## Depletion width of a 2D sheet that ends on a metal wall: why is it not $\propto n^{-1/2}$?

**Question.** A monolayer of MoS$_2$ with donor density $n$ per area touches a metal along its edge. The metal is a vertical wall, and oxide lies above and below the layer. For a bulk semiconductor I integrate Poisson's equation twice and get a depletion width proportional to the inverse square root of the doping. What replaces this for a sheet, what is the field along it, and does it matter for the tunnel resistance whether the oxide is HfO$_2$ or SiO$_2$?

---

## Answer

For a sheet in a medium of permittivity $\varepsilon$ and a band bending $V_b$, the width and the field magnitude are

$$
l=\frac{2\varepsilon V_b}{qn},\qquad |E_x(x)|=\frac{qn}{\pi\varepsilon}\,\operatorname{arccosh}\frac{l}{x}\quad(0<x<l).
$$

The tunnelling exponent is proportional to $\varepsilon/n$ at fixed $V_b$ and effective mass. The oxide of lower permittivity therefore gives the lower tunnel resistance. The derivation follows.

### 1. Premises and conventions

- The metal surface is the whole plane $x=0$, at potential $\phi=0$. The sheet is the half-plane $y=0$, $x>0$, and nothing depends on the third coordinate.
- The sheet has zero thickness and no dielectric response of its own. Its donors are ionised and smeared into a uniform charge $+qn$ per area, with $q>0$ the elementary charge.
- The medium fills $x>0$ above and below the sheet. It holds no charge, and there are no other electrodes.
- For $0<x<l$ the sheet has no electrons. For $x>l$ it has electrons and is an equipotential, $\phi=V_b>0$. This neglects the kinetic energy of the electrons, so the Fermi level lies at the band edge of this outer part, which I call the tail.
- Image-force lowering of the barrier is left out, and $\phi$ is continuous and bounded.

Dimensions already give the linear law. The electrostatic data are a field, $qn/\varepsilon$, and a voltage, $V_b$. The length they form is $\varepsilon V_b/(qn)$, so $l$ is a pure number times this length. The remaining task is to find that number and the field.

### 2. The tail cannot be neutral

A tempting shortcut puts charge $qn$ on $0<x<l$ and none beyond. With the image charges behind the wall, this strip produces at $x>l$ on the sheet the potential

$$
\phi_{\rm strip}(x)=\frac{qn}{2\pi\varepsilon}\int_0^l\ln\frac{x+t}{x-t}\,dt .
$$

For $x\gg l$ the logarithm tends to $2t/x$, so $\phi_{\rm strip}\to qnl^2/(2\pi\varepsilon x)$, which vanishes far from the wall. It cannot equal $V_b$ all along the tail. The tail must carry a net charge $\sigma(x)$, and this charge has to come out of the solution.

### 3. The boundary-value problem

The arrangement is symmetric under $y\to-y$, so it suffices to solve Laplace's equation in the quarter-plane $x>0$, $y>0$. Gauss's law across the sheet reads $\varepsilon E_y(0^+)-\varepsilon E_y(0^-)=\sigma$. By symmetry $E_y(0^-)=-E_y(0^+)$, hence $E_y(0^+)=\sigma/(2\varepsilon)$. The conditions are

1. on the wall: $\phi=0$, so $E_y=0$;
2. on the depleted segment: $E_y(0^+)=qn/(2\varepsilon)$;
3. on the tail: $\phi=V_b$, so $E_x=0$.

Let $z=x+iy$ and

$$
F(z)=E_x-iE_y .
$$

Since the field is both curl-free and divergence-free off the sheet, $F$ is analytic. Define $E_0=qn/(\pi\varepsilon)$. The three conditions become

- wall: $\operatorname{Im}F=0$;
- depleted segment: $\operatorname{Im}F=-\pi E_0/2$;
- tail: $\operatorname{Re}F=0$.

These lines bound a half-infinite strip in the plane of $F$. The sine function maps such a strip to a region bounded by the coordinate axes, which suggests the trial solution

$$
F(z)=-iE_0\arcsin\frac{l}{z}.
$$

### 4. Checking the trial field

For $z$ inside the quarter-plane, $l/z$ lies in the fourth quadrant, where the principal arcsine is analytic. Its boundary values are taken from that side.

**Wall.** With $z=iy$, $\arcsin(-il/y)=-i\operatorname{arcsinh}(l/y)$, so

$$
F=-E_0\operatorname{arcsinh}(l/y).
$$

This is real, as required. The negative sign means that the field points into the metal.

**Tail.** With $x>l$, $F=-iE_0\arcsin(l/x)$. This is imaginary, as required, and $E_y(0^+)=E_0\arcsin(l/x)$.

**Depleted segment.** With $0<x<l$, the argument $l/x$ exceeds 1 and is approached from below the real axis. There $\arcsin(l/x)=\pi/2-i\operatorname{arccosh}(l/x)$, so

$$
F=-E_0\operatorname{arccosh}\frac lx-\frac{i\pi E_0}{2}.
$$

The imaginary part is the required one, and the real part is the field along the sheet:

$$
E_x(x)=-\frac{qn}{\pi\varepsilon}\operatorname{arccosh}\frac lx .
$$

### 5. The potential and the width

Write $\phi=\operatorname{Re}w$. Then $w'=\phi_x-i\phi_y=-F=iE_0\arcsin(l/z)$. An antiderivative gives

$$
w(z)=V_0+iE_0\left[z\arcsin\frac lz+l\operatorname{arccosh}\frac zl\right],
$$

with a real constant $V_0$. Differentiation confirms it: the derivative of the arcsine contributes $-l/\sqrt{z^2-l^2}$, which cancels the derivative of the second term.

On the tail the bracket is real, so $\phi=V_0$. On the wall, $z=iy$, the first term in the bracket is real and the second is

$$
l\operatorname{arccosh}\frac{iy}{l}=l\operatorname{arcsinh}\frac yl+\frac{i\pi l}{2}.
$$

Hence $\phi=V_0-\pi E_0l/2$ on the wall. Setting this to zero gives

$$
V_0=\frac{\pi E_0l}{2}=\frac{qnl}{2\varepsilon}.
$$

The potential is also bounded: for large $z$ the bracket tends to $l+l\ln(2z/l)$, whose imaginary part is $l\arg z$.

If this is the physical solution, $V_0=V_b$ and $l=2\varepsilon V_b/(qn)$. The same relation follows by integrating the field along the sheet, because $\int_0^1\operatorname{arccosh}(1/s)\,ds=\pi/2$.

### 6. Why no other width is possible

So far $l$ and $V_0$ are tied together by the form of the trial field. Could another solution with the same $l$ have a different tail potential? Consider

$$
\psi=\frac2\pi\operatorname{Re}\arcsin\frac zl .
$$

It is harmonic and bounded. It is 0 on the wall and 1 on the tail, and its normal derivative vanishes on the depleted segment. Adding $c\,\psi$ to the solution above changes the tail potential by $c$ without changing the donor charge.

There are no further bounded solutions. To see this, let $g$ be the difference of two solutions with the same $l$ and the same tail potential. The map $\zeta=\arcsin(z/l)$ takes the quarter-plane to the half-strip $0<\operatorname{Re}\zeta<\pi/2$, $\operatorname{Im}\zeta>0$. On its two vertical sides $g=0$, and on its base the normal derivative of $g$ is zero. Even reflection in the base extends $g$ to a bounded harmonic function on the full strip that vanishes on both edges. By the Phragmén–Lindelöf principle, $g=0$.

Equilibrium now fixes $c$:

- **If $c>0$**, the tail charge gains the term $4\varepsilon c/(\pi\sqrt{x^2-l^2})$. Near $x=l$ this exceeds $qn$ without bound, which would require a negative electron density.
- **If $c<0$**, the slope $d\phi/dx$ just inside $x=l$ gains the term $2c/(\pi\sqrt{l^2-x^2})$, which tends to $-\infty$. The slope of the original solution tends to 0 there. Thus $\phi>V_b$ just inside the segment, and empty states would lie below the Fermi level.

Therefore $c=0$, and

$$
\boxed{\,l=\frac{2\varepsilon V_b}{qn}\,}
$$

With $c=0$ the tail charge is $\sigma=2\varepsilon E_y(0^+)=(2qn/\pi)\arcsin(l/x)$. The electron density is what remains of the donor density:

$$
n_e(x)=n-\frac{\sigma}{q}=\frac{2n}{\pi}\arccos\frac lx\quad(x>l).
$$

It starts at zero and rises towards $n$. So $l$ marks the end of full depletion, and partial depletion continues beyond it.

### 7. Different oxides above and below

Let the permittivity be $\varepsilon_1$ above the sheet and $\varepsilon_2$ below it. The same even potential satisfies Laplace's equation in each half and is continuous at $y=0$. Gauss's law becomes $(\varepsilon_1+\varepsilon_2)E_y(0^+)=\sigma$. All results hold with

$$
\varepsilon=\frac{\varepsilon_1+\varepsilon_2}{2}.
$$

### 8. The barrier and the tunnelling exponent

The electron's potential energy, measured from the band edge in the tail, is $U=q(V_b-\phi)$. With $s=x/l$, integrating the field from $x$ to $l$ gives

$$
U=qV_b\,v(s),\qquad v(s)=\frac2\pi\left[\arccos s-s\operatorname{arccosh}\frac1s\right].
$$

Its derivative is $v'(s)=-(2/\pi)\operatorname{arccosh}(1/s)<0$. The barrier falls from $v(0)=1$ to $v(1)=0$ and is positive in between, so the depleted states do lie above the Fermi level.

Take an electron at the band edge of the tail, moving normal to the wall with effective mass $m$. Keep the exponential factor of the WKB transmission, $T=e^{-\lambda}$. Then

$$
\lambda=\frac2\hbar\int_0^l\sqrt{2mU}\,dx
=\frac{2l}{\hbar}\sqrt{2mqV_b}\;K,\qquad K=\int_0^1\sqrt{v(s)}\,ds .
$$

The number $K$ contains no material parameter; numerically $K=$ 0.4995. Inserting $l$ gives

$$
\lambda=\frac{4K\varepsilon V_b}{\hbar qn}\sqrt{2mqV_b}\;\propto\;\frac{\varepsilon}{n}.
$$

**Comparison with a bulk contact.** For a volume donor density $N$ and a planar, fully depleted layer of width $W$, the field magnitude is $qN(W-x)/\varepsilon$. Its integral is $V_b=qNW^2/(2\varepsilon)$, so $W=\sqrt{2\varepsilon V_b/(qN)}$. The barrier is $qV_b(1-x/W)^2$, and the same WKB integral gives

$$
\lambda_{\rm bulk}=\frac{W}{\hbar}\sqrt{2mqV_b}\;\propto\;\sqrt{\frac{\varepsilon}{N}} .
$$

In the bulk layer the field builds up in proportion to the depleted length, which produces the square root. At the sheet, the charge per area fixes the field scale $qn/\varepsilon$ directly, and the width is a voltage divided by that field.

**Resistance.** In the Landauer picture the resistance of a conducting mode is inversely proportional to its transmission. With the prefactor taken as independent of $\varepsilon$, the tunnel resistance is proportional to $e^{\lambda}$. At fixed $n$, $V_b$ and $m$ it rises with $\varepsilon$, so surroundings of low permittivity lower it.

### 9. Numbers for MoS$_2$ in HfO$_2$ and in SiO$_2$

The following are assumed parameters of a model contact: relative permittivities 20 for the HfO$_2$ and 3.9 for the SiO$_2$, donor density $n=$ 10¹³ cm$^{-2}$, band bending $V_b=$ 0.4 V, and effective mass $m=$ 0.5 $m_e$. They are the same in all rows below except for the oxide. The mixed stack uses the mean permittivity from section 7.

| Surroundings | $\varepsilon/\varepsilon_0$ | $l$ (nm) | Field magnitude at $x=l/2$ (V/nm) | $\lambda$ | $e^{-\lambda}$ |
|---|---|---|---|---|---|
| SiO$_2$ on both sides | 3.9 | 1.72 | 0.194 | 3.95 | 0.0193 |
| HfO$_2$ above, SiO$_2$ below | 11.9 | 5.28 | 0.0635 | 12.1 | 5.60 × 10⁻⁶ |
| HfO$_2$ on both sides | 20 | 8.84 | 0.0379 | 20.2 | 1.62 × 10⁻⁹ |

For comparison with the zero-thickness premise, take half the lattice constant $c=$ 12.294 Å of 2H MoS$_2$ (300 K, listed by arXiv:1605.07067) as the thickness of one layer. This is 0.615 nm, and $l$ is larger in all three rows.

Integrating the field from $x$ to $l$ in section 8 gave the barrier $U=qV_b\,v(x/l)$, which is plotted here for the three surroundings at fixed $n=$ 10¹³ cm$^{-2}$ and $V_b=$ 0.4 V, with $U=0$ in the tail. All three barriers have the same height at the wall, but a higher permittivity stretches the barrier farther into the sheet.

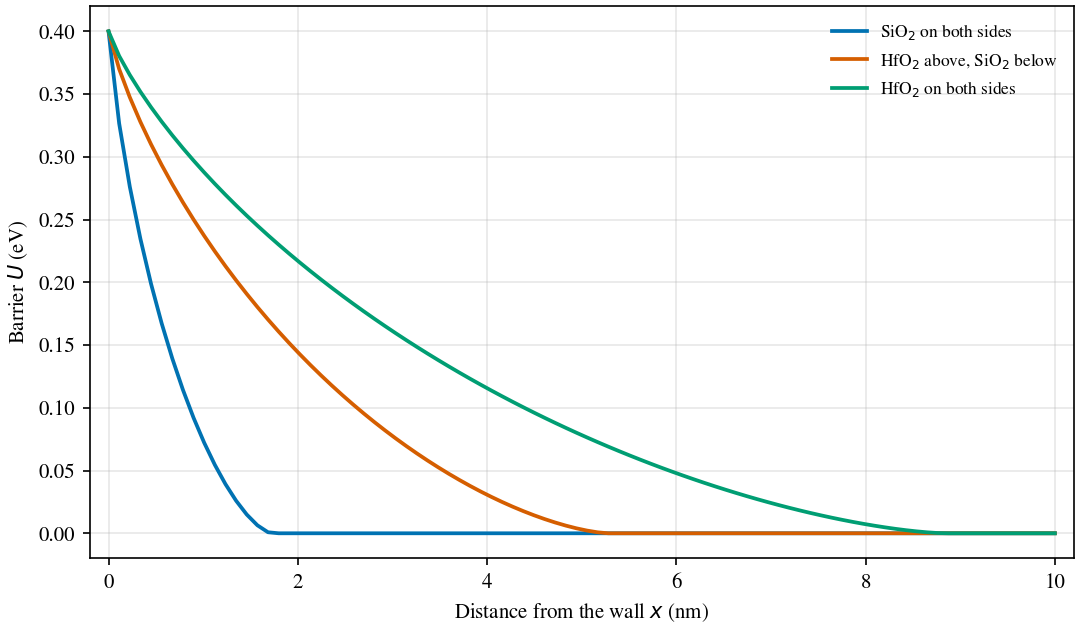

Replacing SiO$_2$ by HfO$_2$ on both sides multiplies both $l$ and $\lambda$ by 5.13. The tunnel resistance of this model contact then rises by a factor $e^{\lambda_{\rm HfO_2}-\lambda_{\rm SiO_2}}=$ 1.2 × 10⁷.